Integrated and exponential autocorrelation times of a reversible Markov chain

1. Premises and conventions

Consider a Markov chain X_0, X_1, X_2, … on a finite set of n states. Time is counted in steps. The probability P(x,y) of moving from x to y in one step does not depend on time, and Σ_y P(x,y) = 1. We make three premises.

(i) The chain obeys detailed balance with respect to a normalised distribution p(x) > 0:

p(x)P(x,y) = p(y)P(y,x).   (1)

(ii) The chain is irreducible (each state can be reached from each other state) and aperiodic (the possible return times to a state have greatest common divisor 1).

(iii) The initial state X_0 is drawn from p.

Summing (1) over x gives Σ_x p(x)P(x,y) = p(y). By (iii), every X_t then has the distribution p, and the joint distribution of X_s and X_(s+t) does not depend on s.

For real functions f and h of the state, define the mean, an inner product and the action of P by

⟨f⟩ = Σ_x p(x)f(x),   ⟨f,h⟩ = Σ_x p(x)f(x)h(x),   (Pf)(x) = Σ_y P(x,y)f(y).

By the Markov property, (P^t f)(x) is the expected value of f after t steps from x. Let A be a real observable, δA = A − ⟨A⟩ its fluctuation, and σ_A² = ⟨δA,δA⟩ its variance, taken to be positive. The normalised autocorrelation function ρ_A(t) is the expectation of δA(X_0)δA(X_t) divided by σ_A². Averaging first over X_t at fixed X_0, and then over X_0, gives

ρ_A(t) = ⟨δA, P^t δA⟩/σ_A²,   t = 0, 1, 2, …   (2)

2. The spectral representation

Detailed balance makes P self-adjoint in this inner product:

⟨f,Ph⟩ = Σ_(x,y) p(x)P(x,y)f(x)h(y) = Σ_(x,y) p(y)P(y,x)f(x)h(y) = ⟨Pf,h⟩.

By the spectral theorem in finite dimensions, P has real eigenvalues λ_k and a complete orthonormal set of real eigenfunctions φ_k, with Pφ_k = λ_k φ_k.

To locate the eigenvalues, expand the square on the right of

⟨f,f⟩ ∓ ⟨f,Pf⟩ = (1/2) Σ_(x,y) p(x)P(x,y)[f(x) ∓ f(y)]².   (3)

The term in f(x)² gives ⟨f,f⟩/2 because the rows of P sum to 1, the term in f(y)² gives the same because p is stationary, and the cross term gives ∓⟨f,Pf⟩. This proves (3). For f = φ_k the left side is 1 ∓ λ_k and the right side is non-negative, so −1 ≤ λ_k ≤ 1.

If λ_k = 1, the upper sign in (3) forces φ_k(y) = φ_k(x) across every allowed transition. Irreducibility then makes φ_k constant, so the eigenvalue 1 is simple and we may take φ_1 = 1. If λ_k = −1, the lower sign forces φ_k(y) = −φ_k(x) across every allowed transition. The function would have a constant nonzero modulus and would change sign at each step, so every return would take an even number of steps, contrary to aperiodicity. The eigenvalues can therefore be ordered as

1 = λ_1 > λ_2 ≥ … ≥ λ_n > −1.   (4)

Thus λ_2 denotes the second largest eigenvalue with its sign taken into account.

Since ⟨φ_1,δA⟩ = ⟨δA⟩ = 0, the expansion of the fluctuation is δA = Σ_k ⟨φ_k,δA⟩φ_k, where here and below sums over k run from 2 to n. Applying P^t multiplies the kth term by λ_k^t. Inserting the result in (2) and using orthonormality gives

ρ_A(t) = Σ_k w_k λ_k^t,   w_k = ⟨φ_k,δA⟩²/σ_A²,   (5)

with the convention λ⁰ = 1 also for λ = 0. Each w_k is non-negative, being a square divided by a variance, and ρ_A(0) = 1 gives Σ_k w_k = 1. The eigenvalues belong to the dynamics, and the observable enters through the weights. A positive eigenvalue contributes a decaying exponential, a negative one contributes a decaying term of alternating sign, and a zero eigenvalue contributes nothing beyond t = 0.

3. The integrated autocorrelation time

We define the integrated autocorrelation time with the convention

τ_int,A = 1/2 + Σ_(t≥1) ρ_A(t),   (6)

so that uncorrelated samples have τ_int,A = 1/2. By (4), each geometric series obtained from (5) converges, and 1/2 + λ/(1 − λ) = (1 + λ)/[2(1 − λ)]. Hence

τ_int,A = (1/2) Σ_k w_k (1 + λ_k)/(1 − λ_k) = Σ_k w_k g(λ_k),   (7)

where g(λ) = (1 + λ)/[2(1 − λ)].

This time fixes the statistical error of the average Ā = (1/N) Σ_(t=0)^(N−1) A(X_t). The variance of the sum contains N diagonal terms and 2(N − t) terms at each lag t ≥ 1, so

Var Ā = (σ_A²/N²)[N + 2 Σ_(t=1)^(N−1) (N − t)ρ_A(t)].   (8)

For a single mode, the factor N − t counts the partial sums in which λ^t occurs:

Σ_(t=1)^(N−1) (N − t)λ^t = Σ_(j=1)^(N−1) Σ_(t=1)^j λ^t = Σ_(j=1)^(N−1) λ(1 − λ^j)/(1 − λ) = Nλ/(1 − λ) − λ(1 − λ^N)/(1 − λ)².

Weighting this with w_k and inserting it in (8), the terms proportional to N inside the bracket add up to 2Nτ_int,A. Therefore

Var Ā = (2σ_A²/N)[τ_int,A − (1/N) Σ_k w_k λ_k(1 − λ_k^N)/(1 − λ_k)²].   (9)

The last sum is bounded independently of N, because |λ_k(1 − λ_k^N)| < 2. It follows that N Var Ā tends to 2σ_A²τ_int,A as N → ∞. In this limit the run has the variance of N/(2τ_int,A) independent samples.

On −1 < λ < 1 the function g is positive, and

g′(λ) = 1/(1 − λ)² > 0,   g″(λ) = 2/(1 − λ)³ > 0.

Since g increases, g(λ_k) ≤ g(λ_2) for each k ≥ 2, and the weighted mean (7) obeys the same bound. Since g is convex, Jensen's inequality gives Σ_k w_k g(λ_k) ≥ g(Σ_k w_k λ_k), and the argument on the right is ρ_A(1) by (5). Together,

(1/2)[1 + ρ_A(1)]/[1 − ρ_A(1)] ≤ τ_int,A ≤ (1/2)(1 + λ_2)/(1 − λ_2).   (10)

The upper bound is attained by A = φ_2, so g(λ_2) is the largest integrated time among all observables of the chain. The lower bound is attained when δA is an eigenfunction of P.

4. The exponential autocorrelation time

The exponential time describes the decay at long lags. We define it by

exp(−1/τ_exp,A) = lim sup_(t→∞) |ρ_A(t)|^(1/t),   (11)

with τ_exp,A = 0 if the right side vanishes. Let Λ_A be the largest |λ_k| among the modes with w_k > 0, and let W > 0 be the total weight of the modes with that modulus. Equation (5) gives |ρ_A(t)| ≤ Λ_A^t for all t. For even t no term in (5) is negative, so ρ_A(t) ≥ WΛ_A^t. Because W^(1/t) tends to 1, the right side of (11) equals Λ_A, and

τ_exp,A = −1/ln Λ_A.   (12)

The exponential time of the chain, τ_exp, is the maximum of τ_exp,A over all observables. It is given by (12) with Λ_A replaced by Λ = max(λ_2, |λ_n|).

Every mode present in A has λ_k ≤ Λ_A, so (7) gives τ_int,A ≤ g(Λ_A). For Λ_A > 0, substitute Λ_A = exp(−1/τ_exp,A) in g and multiply numerator and denominator by exp[1/(2τ_exp,A)]:

τ_int,A ≤ (1/2) coth[1/(2τ_exp,A)].   (13)

For z > 0, the partial-fraction expansion coth z = 1/z + Σ_(j≥1) 2z/(z² + j²π²) has positive terms. Dropping z² from the denominators increases the sum to z/3, since Σ_(j≥1) 1/j² = π²/6. Thus 1/z < coth z < 1/z + z/3, and with z = 1/(2τ_exp,A),

τ_exp,A < (1/2) coth[1/(2τ_exp,A)] < τ_exp,A + 1/(12τ_exp,A).   (14)

For a single mode with a positive eigenvalue, (13) is an equality. The integrated time can therefore exceed the exponential time, but by less than 1/(12τ_exp,A).

In the opposite direction, the integrated time places no upper bound on the exponential time. Take two independent variables u, v = ±1. In each step let u be reversed with probability (1 − λ)/2, where 0 < λ < 1, and v with probability 1/2. This four-state chain satisfies (i) and (ii) with uniform p, and Pu = λu, Pv = 0. The observable A = (1 − λ)u + √[1 − (1 − λ)²] v has weight (1 − λ)² on the eigenvalue λ and the rest on the eigenvalue 0. Equation (7) gives τ_int,A = 1/2 + λ(1 − λ) ≤ 3/4, while τ_exp,A = −1/ln λ grows without bound as λ → 1.

5. Pair sums and the truncation error

With negative eigenvalues, ρ_A(t) need be neither positive nor monotonic, as A = φ_k with λ_k < 0 shows. Adding neighbouring lags removes the alternation. Define Geyer's pair sums

Γ_m = ρ_A(2m) + ρ_A(2m + 1) = Σ_k w_k (1 + λ_k) λ_k^(2m),   m = 0, 1, 2, …   (15)

Raising m by one multiplies the kth term by λ_k², so each difference brings in a factor 1 − λ_k²:

Γ_m − Γ_(m+1) = Σ_k w_k (1 + λ_k)(1 − λ_k²) λ_k^(2m),   (16)

Γ_m − 2Γ_(m+1) + Γ_(m+2) = Σ_k w_k (1 + λ_k)(1 − λ_k²)² λ_k^(2m).   (17)

By (4), both 1 + λ_k and 1 − λ_k² are positive, while w_k and λ_k^(2m) are non-negative. The sequence Γ_m is therefore non-negative, non-increasing and convex. If Λ_A > 0, at least one term in each sum is positive for every m, and the sequence is strictly positive, strictly decreasing and strictly convex. If Λ_A = 0, then Γ_0 = 1 and all later pair sums vanish.

The series (6) converges absolutely and may be grouped in pairs. Since Γ_0 contains ρ_A(0) = 1, this gives τ_int,A = −1/2 + Σ_(m≥0) Γ_m. Keeping the first L pairs, that is, the lags 0 to 2L − 1, defines

τ_L = −1/2 + Σ_(m=0)^(L−1) Γ_m.

The omitted part is a geometric series in λ_k² for each mode. With (1 + λ_k)/(1 − λ_k²) = 1/(1 − λ_k), it is

R_L = τ_int,A − τ_L = Σ_k w_k λ_k^(2L)/(1 − λ_k).   (18)

No term is negative, so τ_L approaches τ_int,A from below. Moreover λ_k^(2L) ≤ Λ_A^(2L) for every mode present, and Σ_k w_k/(1 − λ_k) = τ_int,A + 1/2 by (7). For Λ_A > 0 we obtain

0 < R_L ≤ (τ_int,A + 1/2) exp(−2L/τ_exp,A).   (19)

Under premises (i) to (iii), the integrated time thus sets the statistical error of a long run through (9), and the exponential time sets the rate at which the systematic error of a truncated sum for τ_int,A disappears.

6. Illustration: a four-site cluster for Cu–Au ordering

Take four mutually adjacent sites forming a tetrahedron, with s_i = +1 for Cu and s_i = −1 for Au. Reversing s_i exchanges an atom with a reservoir, whose chemical potentials are chosen so that the energy has no term linear in the s_i. The model energy is

E = J Σ_(i<j) s_i s_j = (J/2)(M² − 4),   M = s_1 + s_2 + s_3 + s_4,

with J > 0, which favours unlike neighbours. The six Cu₂Au₂ states (M = 0) have E/J = −2, the eight states with |M| = 2 have E/J = 0, and the two with |M| = 4 have E/J = 6. With κ = J/(k_B T), where k_B is Boltzmann's constant and T the temperature,

p = exp(−κE/J)/Z,   Z = 6e^(2κ) + 8 + 2e^(−6κ).

One step of Glauber dynamics selects a site with probability 1/4 and reverses it with probability 1/[1 + exp(ΔE/k_B T)], where ΔE is the energy change. For states x and y differing at one site, p(x)P(x,y) = p(x)p(y)/(4[p(x) + p(y)]), which is symmetric and proves (1). Each reversal has positive probability, as does staying in place, so (ii) holds. We start the chain from p.

The transition operator is P = (1/4) Σ_i P_i, where P_i averages over s_i with the equilibrium weights at fixed values of the other three variables. Each P_i is self-adjoint and satisfies P_i² = P_i, so ⟨f,P_i f⟩ = ⟨P_i f,P_i f⟩ ≥ 0. Hence P has no negative eigenvalue, and Λ = λ_2.

Define

a = 1/(1 + e^(2κ)),   b = 1/(1 + e^(6κ)),   c = (1 + 3a − b)/4.

From M = 0 the chain moves to |M| = 2 with probability a. From |M| = 2 it moves to M = 0 with probability 3(1 − a)/4, moves to |M| = 4 with probability b/4, and stays with probability c. From |M| = 4 it moves to |M| = 2 with probability 1 − b.

Energy. At E/J = −2, 0 and 6, these probabilities give (PE)/J = −2(1 − a), −3(1 − a − b)/2 and 6b. The three points lie on a straight line of slope

λ_E = (1 − a + 3b)/4.

Thus PE = λ_E E + constant. Subtracting the mean of this equation gives PδE = λ_E δE, so ρ_E(t) = λ_E^t. The variance follows from the three levels:

σ_E²/J² = (24e^(2κ) + 72e^(−6κ))/Z − [12(e^(2κ) − e^(−6κ))/Z]².

Order parameter. Let η = s_1 + s_2 − s_3 − s_4, whose mean vanishes by symmetry under reversal of all four variables. It equals ±4 on two of the states with M = 0, ±2 on all states with |M| = 2, and zero elsewhere. Write η = f_0 + f_2, where f_0 and f_2 equal η on the states with M = 0 and |M| = 2 respectively and vanish elsewhere. Each s_i is reversed in one of the four neighbours of a state, so the sum of η over these neighbours is 4η − 2η = 2η. Combining this with the reversal probabilities gives

Pf_0 = (1 − a)f_0 + (1 − a)f_2/2,   Pf_2 = a f_0/2 + c f_2.

The two functions are orthogonal, with squared norms 32e^(2κ)/Z and 32/Z, in the ratio (1 − a) : a. Hence σ_η² = 32(e^(2κ) + 1)/Z. In the normalised basis, P is a symmetric 2 × 2 matrix with diagonal elements 1 − a and c and off-diagonal element (1/2)√[a(1 − a)], and η/σ_η has components √(1 − a) and √a. The eigenvalues are

λ_± = (1/2)(1 − a + c) ± (1/2)√[(1 − a − c)² + a(1 − a)].

Equation (2) gives ρ_η(1) = (1 − a)² + a(1 − a) + ac = 1 − a + ac. The conditions w_+ + w_− = 1 and w_+λ_+ + w_−λ_− = ρ_η(1) then fix the weights:

w_+ = [ρ_η(1) − λ_−]/(λ_+ − λ_−),   w_− = 1 − w_+.

Mixed observable. Let B = E/J + εη. Reversal of all four variables commutes with P, leaves E unchanged and changes the sign of η, so the cross-correlations of E and η vanish at every lag. Therefore

ρ_B(t) = (1 − q)λ_E^t + q(w_+λ_+^t + w_−λ_−^t),   q = ε²σ_η²/(σ_E²/J² + ε²σ_η²).

Numbers. Take T = 300 K, ε = 0.05 and an assumed coupling J = 40 meV. The results are those of this model cluster and are not properties of the real alloy. We find κ = 1.547, a = 0.0433, b = 9.29 × 10⁻⁵ and c = 0.282. The eigenvalues are λ_E = 0.2392, λ_+ = 0.9717 and λ_− = 0.2674, and the weights follow from w_+ = 0.9960 and q = 0.0576.

Numerical diagonalisation of the full 16 × 16 matrix P at these parameters shows that λ_2 = λ_+. The chain therefore has τ_exp = 34.84 steps, and the upper bound in (10) is 34.84 steps. Equations (7), (10) and (12) give the following values, with times in steps.

Observable | weight on λ_2 | lower bound in (10) | τ_int,A | τ_exp,A
E | 0 | 0.814 | 0.814 | 0.699
η | 0.996 | 31.7 | 34.7 | 34.8
B | 0.0574 | 0.891 | 2.77 | 34.8

The energy is a single mode with no weight on λ_2, and its integrated time exceeds its exponential time, as (13) and (14) require. The order parameter comes within 1 percent of the upper bound in (10). The observable B has the same exponential time as η, but its integrated time is less than a tenth of that value. The slowest mode carries 5.7 percent of the variance of B and supplies 72 percent of τ_int,B.

The first four pair sums of B are 1.281, 0.174, 0.105 and 0.0955: they are positive and decrease by shrinking amounts, in agreement with (15) to (17). Truncation after L = 10 pairs covers a window 2L that is 7.2 times τ_int,B, yet it gives τ_L = 1.63 steps and omits R_L = 1.14 steps. A long-run standard error computed from τ_L is then smaller than the true one by the factor √(τ_L/τ_int,B) = 0.77. By (19), a sufficient condition for R_L to be at most 1 percent of τ_int,B is

2L ≥ τ_exp,B ln[100(τ_int,B + 1/2)/τ_int,B],

which is met from L = 84 pairs onward.

How many pairs must be kept before the truncated sum reaches the integrated time? The figure shows τ_L/τ_int,A from (18), drawn as a continuous function of L, for the three observables at T = 300 K, J = 40 meV and ε = 0.05. The sum for E is almost complete after two pairs, whereas that for B needs nearly as many pairs as that for η: although τ_int,B is less than a tenth of τ_int,η, both remainders decay with the same exponential time of 34.8 steps.

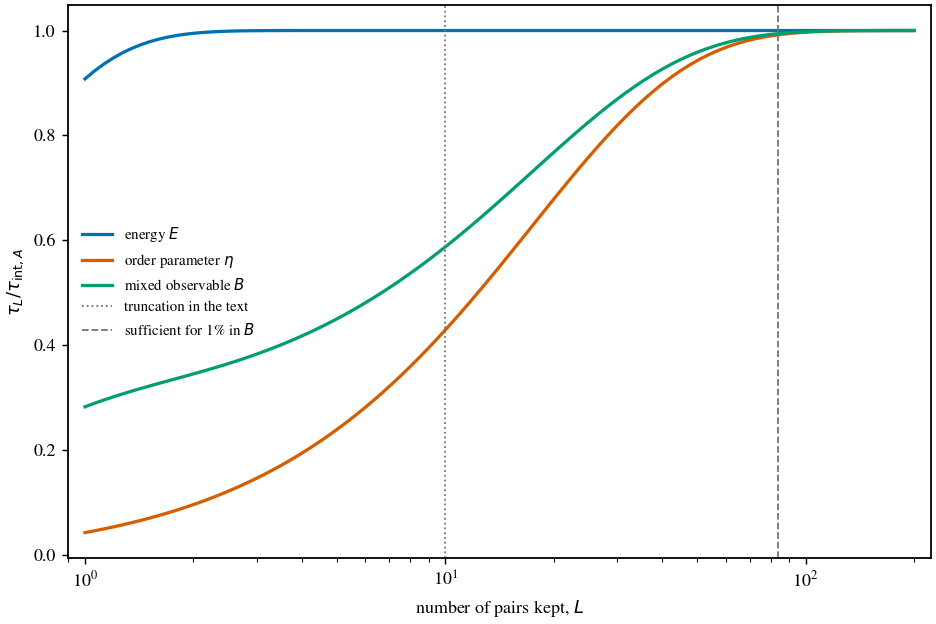

